\section*{Premises and conventions}

I want the vapor pressure at which a blister under the hardened crust of a resist film begins to spread while the film sits in a hot stripping bath. I measure the distance $r$ from the axis of the blister and the height $z$ from the mid-plane of the crust. The mid-plane moves by $w(r)$ away from the resist and by $u(r)$ radially outward. A prime means $d/dr$. My premises are these.

\begin{enumerate}
\item The crust is a flat, homogeneous, isotropic, linearly elastic plate of thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$, with $-1<\nu\le 1/2$. It has no initial stress, lets no vapor through and does not crack.
\item The resist below is rigid. The crust is bonded to it everywhere outside a disk of radius $a$, the starting defect. The rim is therefore clamped: $w=w'=u=0$ at $r=a$.
\item The plate is thin, $h\ll a$, and its slopes are small, $|w'|\ll 1$. I use Kirchhoff kinematics, in which normals to the mid-plane stay straight and normal, together with plane stress.
\item The deflection is small compared with $h$. I first leave out the stretching of the mid-plane, and afterwards derive its leading effect.
\item The cavity holds the vapor of one volatile component and no other gas. This vapor is a bulk phase at pressure $P_v$, in equilibrium with a reservoir in the resist at temperature $T$. Above the crust is a liquid bath at the same temperature and at a fixed pressure $P_b$.
\item The rim advances quasi-statically and stays circular. Each unit of newly detached area costs a constant adhesion energy $\Gamma$, which includes the energy of the new surfaces. Detached crust does not bond again.
\end{enumerate}

Both $P_v$ and $P_b$ are absolute pressures. The load on the plate is their difference,
\begin{equation}
p=P_v-P_b ,
\label{eq:p}
\end{equation}
and I consider $p>0$.

\section*{The potential of the blister}

I need the thermodynamic potential that decreases when the blister changes spontaneously. The vapor exchanges heat and molecules with its reservoir, so its contribution is the grand potential. For a bulk phase filling a cavity of volume $V$ this is $-P_vV$, where $P_v$ is fixed by the temperature and chemical potential of the reservoir and does not depend on $V$. Lifting the crust displaces the same volume of bath, which costs the work $P_bV$. I add the elastic energy $U$ of the crust and the cost of the detached area, and obtain, up to a constant,
\begin{equation}
\Phi=\Pi+\pi a^2\Gamma ,\qquad \Pi=U-pV ,\qquad V=2\pi\int_0^a w\,r\,dr .
\label{eq:Phi}
\end{equation}
At a given radius the equilibrium shape minimizes $\Pi$. The change of $\Phi$ with $a$ along these equilibrium shapes then decides whether the rim advances.

\section*{Bending energy}

A straight normal tilted by the slope $w'$ carries the material at height $z$ radially by $-zw'$. The radial and hoop strains are the derivative of this displacement and its ratio to $r$:
\begin{equation}
\epsilon_r=-z\,w'' ,\qquad \epsilon_\theta=-z\,\frac{w'}{r} .
\label{eq:strain}
\end{equation}
By Hooke's law in plane stress, the energy per unit volume is
\begin{equation}
f=\frac{E}{2(1-\nu^2)}\left(\epsilon_r^2+\epsilon_\theta^2+2\nu\,\epsilon_r\epsilon_\theta\right).
\label{eq:f}
\end{equation}
Every term is proportional to $z^2$, whose integral from $-h/2$ to $h/2$ is $h^3/12$. Integrating over the thickness and over the disk, I find the bending energy
\begin{equation}
U_b=\pi B\int_0^a\left[(w'')^2+\frac{(w')^2}{r^2}+2\nu\,\frac{w'w''}{r}\right]r\,dr ,
\qquad B=\frac{Eh^3}{12(1-\nu^2)} .
\label{eq:Ub}
\end{equation}
This defines the plate rigidity $B$. The last term in the bracket, multiplied by $r$, is the derivative of $\nu(w')^2$. The slope vanishes at the center by symmetry and at the rim by clamping, so this term integrates to zero.

\section*{Shape at a fixed radius}

I take the slope $\varphi=w'$ as the unknown. An integration by parts with $w(a)=0$ gives $V=-\pi\int_0^a r^2\varphi\,dr$, and hence
\begin{equation}
\Pi=\pi\int_0^a\left[B\left(r\,(\varphi')^2+\frac{\varphi^2}{r}\right)+p\,r^2\varphi\right]dr .
\label{eq:functional}
\end{equation}
The quadratic part is positive for any nonzero $\varphi$, so a stationary point is the unique minimum. The Euler--Lagrange equation is
\begin{equation}
B\left(\varphi''+\frac{\varphi'}{r}-\frac{\varphi}{r^2}\right)=\frac{p\,r}{2} .
\label{eq:EL}
\end{equation}
The operator in parentheses turns $r^k$ into $(k^2-1)r^{k-2}$. It annihilates $r$ and $1/r$, and it turns $r^3$ into $8r$, so the general solution is
\begin{equation}
\varphi=\frac{p\,r^3}{16B}+c_1r+\frac{c_2}{r} .
\end{equation}
A finite slope at the center requires $c_2=0$, and $\varphi(a)=0$ requires $c_1=-pa^2/(16B)$. Integrating once more with $w(a)=0$, I get
\begin{equation}
w=w_0\left(1-\frac{r^2}{a^2}\right)^2 ,\qquad w_0=\frac{p\,a^4}{64B} .
\label{eq:shape}
\end{equation}
The slope is steepest where $w''=0$, at $r=a/\sqrt3$, and its magnitude there is $8w_0/(3\sqrt3\,a)$. Inserting the shape in \eqref{eq:Phi} and \eqref{eq:Ub} gives the volume and the stored energy:
\begin{equation}
V=\frac{\pi a^2w_0}{3}=\frac{\pi p\,a^6}{192B} ,\qquad
U_b=\frac{32\pi Bw_0^2}{3a^2}=\frac{\pi p^2a^6}{384B}=\frac{pV}{2} .
\label{eq:VU}
\end{equation}
The minimum of $\Pi$ is therefore
\begin{equation}
\Pi=U_b-pV=-U_b=-\frac{\pi p^2a^6}{384B} .
\label{eq:Pi}
\end{equation}

\section*{Energy release and the threshold}

I now let the radius grow by $da$ at constant $p$, which detaches the area $2\pi a\,da$. The pressure does the work $p\,dV$. By \eqref{eq:VU}, half of this work is stored as additional bending energy, and the other half is available to break the interface. The energy released per unit new area is
\begin{equation}
G=-\frac{1}{2\pi a}\left(\frac{\partial\Pi}{\partial a}\right)_p=\frac{p^2a^4}{128B} .
\label{eq:G}
\end{equation}
From \eqref{eq:Phi} it follows that
\begin{equation}
\left(\frac{\partial\Phi}{\partial a}\right)_p=2\pi a\,(\Gamma-G) .
\label{eq:dPhi}
\end{equation}
An advance of the rim lowers $\Phi$ when $G>\Gamma$, which is Griffith's criterion. When $G<\Gamma$, the potential would be lowered by a retreat, but I have excluded rebonding, so the rim stays where it is. The blister thus spreads when $p$ exceeds
\begin{equation}
p_c=\frac{\sqrt{128\,B\,\Gamma}}{a^2}=\frac{1}{a^2}\sqrt{\frac{32\,E\,h^3\,\Gamma}{3(1-\nu^2)}} .
\label{eq:pc}
\end{equation}
This is a pressure difference. By \eqref{eq:p}, the critical vapor pressure is
\begin{equation}
\boxed{\,P_c=P_b+\frac{\sqrt{128\,B\,\Gamma}}{a^2}\,}
\label{eq:Pc}
\end{equation}

The critical overpressure scales as $h^{3/2}/a^2$. Among separate defects under the same crust, the widest therefore spreads first. Solving $G=\Gamma$ for the radius or for the thickness at a given overpressure, I find
\begin{equation}
a_c=\frac{(128B\Gamma)^{1/4}}{p^{1/2}} ,\qquad
h_c=\left[\frac{3(1-\nu^2)\,p^2a^4}{32E\Gamma}\right]^{1/3} .
\label{eq:ac}
\end{equation}
A defect spreads if $a>a_c$. If the bath thins the crust slowly and uniformly at fixed $p$, $E$, $\nu$ and $\Gamma$, a defect that was at rest starts to spread once $h$ falls below $h_c$.

Two of my premises can be checked against the state of the crust at the threshold. For the small deflection, I insert \eqref{eq:pc} in \eqref{eq:shape} and obtain the central height $w_c$ and its ratio $\delta_c$ to the thickness:
\begin{equation}
w_c=a^2\sqrt{\frac{\Gamma}{32B}} ,\qquad
\delta_c^2=\frac{w_c^2}{h^2}=\frac{3(1-\nu^2)\,\Gamma a^4}{8Eh^5} .
\label{eq:deltac}
\end{equation}
For the intact crust, I evaluate the bending stress at the rim. There $\epsilon_\theta=0$ and $w''=pa^2/(8B)$, so the radial stress on the lower face is tensile and equals $Ehw''/[2(1-\nu^2)]=3pa^2/(4h^2)$. At the threshold it is
\begin{equation}
\sigma_c=\sqrt{\frac{6E\Gamma}{(1-\nu^2)\,h}} ,
\label{eq:sigma}
\end{equation}
independent of the radius. The first premise requires the crust to bear this stress.

\section*{What keeps the blister growing}

At constant vapor pressure $G$ increases as $a^4$. By \eqref{eq:dPhi}, $\Phi$ has a maximum at $a_c$, and a rim that has begun to advance finds a larger driving force at each new radius. Within the range of my premises, a blister connected to its reservoir does not stop.

To isolate the part played by the reservoir, I replace it for a moment by a sealed cavity holding $n$ moles of ideal gas at temperature $T$. The Helmholtz energy of this gas changes by $-P_v\,dV$, just as the grand potential did. The first variations of the total potential are unchanged, so \eqref{eq:shape} and \eqref{eq:G} still hold with the current value of $p$. That value now follows from $nRT=(P_b+p)V$, where $R$ is the gas constant. At a fixed radius the right side increases with $p$, so $G>\Gamma$ is equivalent to $n>n_c(a)$, where \eqref{eq:VU} and \eqref{eq:pc} give
\begin{equation}
n_c(a)\,RT=\frac{\pi P_b\,a^4}{3}\sqrt{\frac{\Gamma}{32B}}+\frac{2\pi}{3}\,\Gamma a^2 .
\label{eq:nc}
\end{equation}
Both terms increase with $a$. A sealed blister therefore starts at the same pressure \eqref{eq:Pc} but stops at the radius where $n_c(a)=n$. Continued growth at constant temperature needs continued evaporation into the cavity.

\section*{The leading effect of stretching}

A plate with a fixed rim cannot bulge without stretching its mid-plane, so I now derive how far this shifts the threshold. I keep $w_0$ as the abbreviation defined in \eqref{eq:shape} and expand in $\delta=w_0/h$. For small slopes the mid-plane strains are those of F\"oppl and von K\'arm\'an,
\begin{equation}
e_r=u'+\tfrac12(w')^2 ,\qquad e_\theta=\frac{u}{r} .
\label{eq:e}
\end{equation}
They add to the strains \eqref{eq:strain}. The cross terms in \eqref{eq:f} are odd in $z$ and vanish on integration over the thickness, so $U=U_b+U_m$ with
\begin{equation}
U_m=\pi\int_0^a\left(N_re_r+N_\theta e_\theta\right)r\,dr .
\label{eq:Umdef}
\end{equation}
The membrane forces per unit length, positive in tension, obey $Eh\,e_r=N_r-\nu N_\theta$ and $Eh\,e_\theta=N_\theta-\nu N_r$.

Once $u$ has been chosen to minimize it, $U_m$ is of fourth order in $w$. It therefore changes the shape $w/h$ by terms of order $\delta^3$. The functional \eqref{eq:functional} is stationary at the shape \eqref{eq:shape}, so this change enters $\Pi$ at order $\delta^6$. To order $\delta^4$ I can thus evaluate $U_m$ with the unperturbed shape.

Stationarity with respect to $u$ gives the radial force balance $N_\theta=(rN_r)'$. Eliminating $u$ from \eqref{eq:e} gives $(re_\theta)'-e_r=-\tfrac12(w')^2$. When I express the strains through $N_r$, the terms in $\nu$ cancel and leave
\begin{equation}
r^2N_r''+3rN_r'=-\frac{Eh}{2}(w')^2=-\frac{8Ehw_0^2}{a^2}\left(s-2s^2+s^3\right),
\qquad s=\frac{r^2}{a^2} .
\label{eq:compat}
\end{equation}
The operator on the left multiplies $s^k$ by $4k(k+1)$. The solution that is finite at the center is then
\begin{equation}
N_r=\frac{Ehw_0^2}{a^2}\left(C-s+\frac{2s^2}{3}-\frac{s^3}{6}\right),\qquad
N_\theta=\frac{Ehw_0^2}{a^2}\left(C-3s+\frac{10s^2}{3}-\frac{7s^3}{6}\right).
\label{eq:N}
\end{equation}
The condition $u(a)=0$ means $N_\theta=\nu N_r$ at $s=1$, that is $C-\tfrac56=\nu\,(C-\tfrac12)$, so
\begin{equation}
C=\frac{5-3\nu}{6(1-\nu)} .
\end{equation}

In \eqref{eq:Umdef} the terms containing $u$ combine, by the force balance, into the derivative of $rN_ru$, which vanishes at both limits. For the remainder I use $\int_0^1s^k(1-s)^2ds=2/[(k+1)(k+2)(k+3)]$ and find
\begin{equation}
U_m=\frac{\pi}{2}\int_0^aN_r(w')^2r\,dr
=\frac{4\pi Ehw_0^4}{a^2}\left(\frac{C}{12}-\frac{1}{42}\right)
=\frac{\pi(23-9\nu)\,Ehw_0^4}{126\,(1-\nu)\,a^2} .
\label{eq:Um}
\end{equation}
With $Eh=12(1-\nu^2)B/h^2$ and the bending energy \eqref{eq:VU}, this becomes
\begin{equation}
\frac{U_m}{U_b}=\frac{3}{7}\,\kappa\,\delta^2 ,\qquad \kappa=\frac{(1+\nu)(23-9\nu)}{48} .
\label{eq:kappa}
\end{equation}

To this order $\Pi=-U_b+U_m$. At constant pressure $w_0$ is proportional to $a^4$, so $U_b$ is proportional to $a^6$ and $U_m$ to $a^{14}$. The derivative that defines $G$ gives $(6U_b-14U_m)/(2\pi a^2)$, and hence
\begin{equation}
G=\frac{p^2a^4}{128B}\left[1-\kappa\,\delta^2+O(\delta^4)\right].
\label{eq:Gs}
\end{equation}
I set $G=\Gamma$, write $\delta=\delta_c\,p/p_c$, and solve to first order in $\delta_c^2$. The threshold overpressure with stretching is
\begin{equation}
\tilde p_c=p_c\left[1+\tfrac12\,\kappa\,\delta_c^2+O(\delta_c^4)\right].
\label{eq:pcs}
\end{equation}
Since $\kappa>0$ throughout the stated range of $\nu$, the leading effect of stretching is to raise the threshold. By \eqref{eq:deltac}, the small-deflection premise behind \eqref{eq:Pc} and \eqref{eq:pcs}, $\delta_c^2\ll1$, is a condition on the adhesion energy:
\begin{equation}
\Gamma\ll\Gamma_1=\frac{8Eh^5}{3(1-\nu^2)\,a^4} .
\label{eq:range}
\end{equation}

\section*{From vapor pressure to bath temperature}

To turn the critical pressure into a temperature I add a model of the reservoir. I treat it as a pure liquid with a constant molar heat of vaporization $L$, take its vapor to be ideal, and drop the molar volume of the liquid against that of the vapor. The Clausius--Clapeyron equation then reads $d\ln P_v/dT=L/(RT^2)$. Integrating from a reference state $(T_*,P_*)$, I obtain
\begin{equation}
P_v(T)=P_*\exp\left[\frac{L}{R}\left(\frac{1}{T_*}-\frac{1}{T}\right)\right].
\label{eq:CC}
\end{equation}
This increases with $T$. If $E$, $\nu$ and $\Gamma$ do not depend on temperature, the blister spreads above
\begin{equation}
T_c=\left[\frac{1}{T_*}-\frac{R}{L}\ln\frac{P_c}{P_*}\right]^{-1},
\label{eq:Tc}
\end{equation}
provided the bracket is positive. Replacing $P_c$ by $P_b+\tilde p_c$ includes the stretching term.

\section*{Numerical illustration}

I take a crust of thickness $h=100\,\mathrm{nm}$ with a starting defect $5\,\mu\mathrm{m}$ across, so that $a=2.5\,\mu\mathrm{m}$, under a bath at $P_b=100\,\mathrm{kPa}$. For a stiff, weakly attached model crust I assume $E=100\,\mathrm{GPa}$, $\nu=0.3$ and $\Gamma=0.01\,\mathrm{J/m^2}$. For the volatile liquid I assume $L=35\,\mathrm{kJ/mol}$ and a vapor pressure $P_*=100\,\mathrm{kPa}$ at $T_*=350\,\mathrm{K}$. The results below belong to this model.

The rigidity is $B=9.16 \times 10^{-12}\,\mathrm{J}$. Equations \eqref{eq:pc} and \eqref{eq:Pc} give
\begin{equation}
p_c=548\,\mathrm{kPa},\qquad P_c=648\,\mathrm{kPa},
\end{equation}
and by \eqref{eq:Tc} the liquid reaches this vapor pressure at $T_c=414.4\,\mathrm{K}$. At that point the blister is $w_c=36.5\,\mathrm{nm}$ high. By \eqref{eq:nc} it holds $2.7 \times 10^{7}$ molecules of vapor, and by \eqref{eq:sigma} the crust must bear a rim stress of $257\,\mathrm{MPa}$.

The three quantities that my premises take to be small are the ratio $h/a=0.040$, the steepest slope, $0.022$, and the expansion parameter $\delta_c^2=\Gamma/\Gamma_1=0.133$, where $\Gamma_1=0.075\,\mathrm{J/m^2}$. With $\kappa=0.550$, the stretching term in \eqref{eq:pcs} raises the critical overpressure by $3.7$ percent, to $\tilde p_c=568\,\mathrm{kPa}$. To this order the model blister begins to spread at a vapor pressure of $668\,\mathrm{kPa}$, which corresponds to a bath temperature of $415.6\,\mathrm{K}$.

The diameter $2a$ of the starting defect is varied in the figure, which shows the critical vapor pressure without and with the stretching term for the same crust, $h=100\,\mathrm{nm}$, and the same $E$, $\nu$, $\Gamma$ and $P_b$. The excess of $P_c$ over the bath pressure falls as $1/a^2$, so wider defects spread at a lower vapor pressure. Stretching hardly matters for narrow defects and raises the threshold more for wide ones, but at the right edge $\delta_c^2$ has grown to $0.51$, and the first-order correction is only a rough guide there.

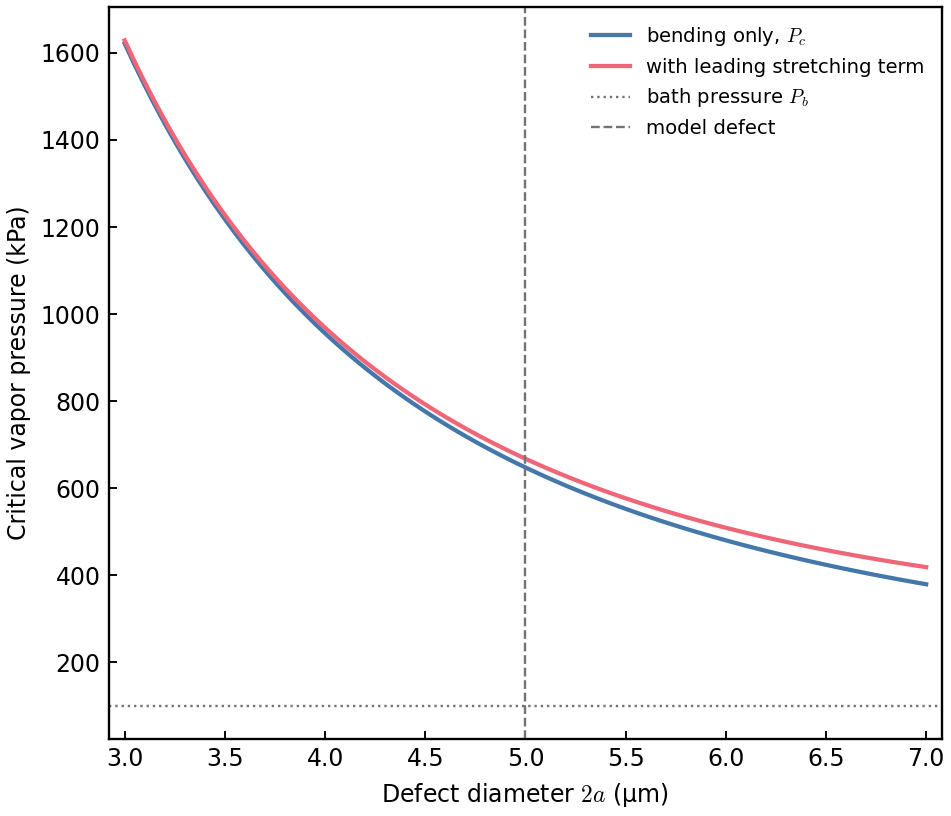

